# Minimum water flow for HBr: the constant-gas-flow assumption

## Statement

HBr in the exhaust of a polysilicon etcher is absorbed countercurrently into pure water, used once. If the gas volume flow $Q$ is taken as constant along the scrubber, the minimum water volume flow is

$$L_0(Q)=\frac{Q\,(p_{in}-p_{out})}{RT\sqrt{K p_{in}}},$$

where $p_{in}$ and $p_{out}$ are the HBr partial pressures of the entering and leaving gas. When the shrinkage of the gas by absorption is included, at total pressure $P$,

$$L_{min}=L_0(Q_{in})\,\frac{P}{P-p_{out}}=L_0(Q_{out})\,\frac{P}{P-p_{in}} .$$

The first relative correction is therefore $+p_{out}/P$ if $Q$ is read at the gas inlet, and $+p_{in}/P$ if it is read at the gas outlet.

**Premises.** The gas is ideal, and $T$, $P$ and $L$ are constant. Only HBr passes between gas and water. Dissolved HBr is fully ionised into ideal ions and supplies all the H⁺, so that at concentration $C$ the equilibrium pressure is $p=C^2/K$. Further, $0<p_{out}<p_{in}<P$. The minimum is the limit of unlimited contact area.

## Size in the etch exhaust

Take $P=$ 100000 Pa, $p_{in}=$ 2000 Pa and $p_{out}=$ 20 Pa as given conditions. $K$ cancels from the relative correction, so no value of it is needed.

| $Q$ read at | First correction | Full correction |
|---|---|---|
| gas inlet | 0.0200 % | 0.0200 % |
| gas outlet | 2 % | 2.04 % |

Both corrections are positive: $L_0$ underestimates the water requirement with either reading, and by more with the outlet reading.

## Proof

**Where the assumption enters.** Let $G$ be the constant molar flow of the gas other than HBr, and let $r=p/(P-p)$ be the moles of HBr per mole of that gas. A balance from the gas outlet, where the water enters with $C=0$, to any level gives

$$LC=G\,(r-r_{out}).$$

Constant $Q$ replaces the right-hand side by $Q(p-p_{out})/(RT)$. This is the step that gives $L_0$.

**The pinch stays at the gas inlet.** Absorption requires $p\ge C^2/K$ at every level. At the gas inlet this means $C\le\sqrt{Kp_{in}}$, hence

$$L\ge\frac{G\,(r_{in}-r_{out})}{\sqrt{Kp_{in}}}.$$

This bound is also sufficient. Along the operating line $p=Pr/(1+r)$, with $r$ linear in $C$, and

$$\frac{d^2p}{dr^2}=-\frac{2P}{(1+r)^3}<0 .$$

So $p-C^2/K$ is a concave function of $C$. It equals $p_{out}>0$ at $C=0$ and is not negative at the gas inlet, so it is positive in between. Equality in the bound gives $L_{min}$.

The pinch at the gas inlet is drawn here for the etch exhaust at $L=L_{min}$, with $P=$ 100000 Pa, $p_{in}=$ 2000 Pa and $p_{out}=$ 20 Pa. The partial pressure on the operating line and the equilibrium pressure are plotted against the HBr concentration in the water, scaled by $\sqrt{Kp_{in}}$. The operating line stays above the equilibrium curve and meets it only at the right-hand end, the gas inlet.

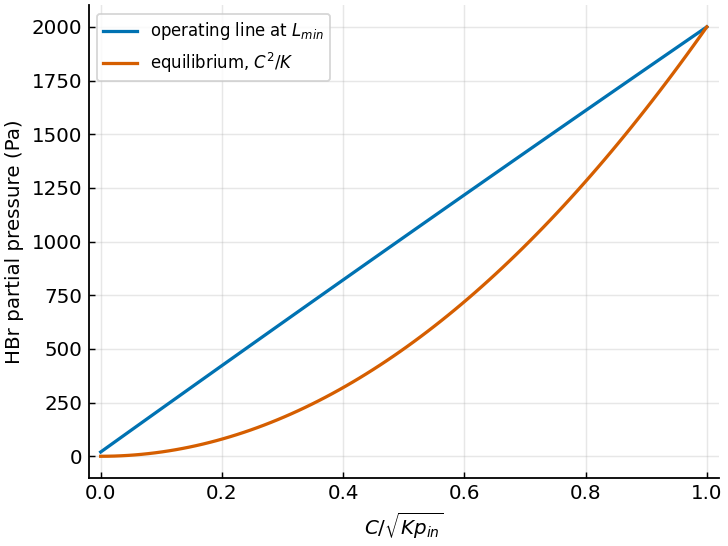

**The correction.** The difference of the mole ratios is

$$r_{in}-r_{out}=\frac{P\,(p_{in}-p_{out})}{(P-p_{in})(P-p_{out})}.$$

The carrier flow follows from either reading:

$$G=\frac{Q_{in}(P-p_{in})}{RT}=\frac{Q_{out}(P-p_{out})}{RT}.$$

Each form cancels one factor of the denominator, which yields the two expressions for $L_{min}$. Expansion to first order in $p_{out}/P$ or $p_{in}/P$ gives the stated corrections.

**High removal.** For $p_{out}\to0$ at fixed $Q_{in}$,

$$L_{min}\to\frac{Q_{in}}{RT}\sqrt{\frac{p_{in}}{K}} .$$

The square-root dependence on inlet pressure thus survives the shrinkage of the gas when $Q$ is the inlet flow. At fixed $Q_{out}$ the limit carries the additional factor $P/(P-p_{in})$.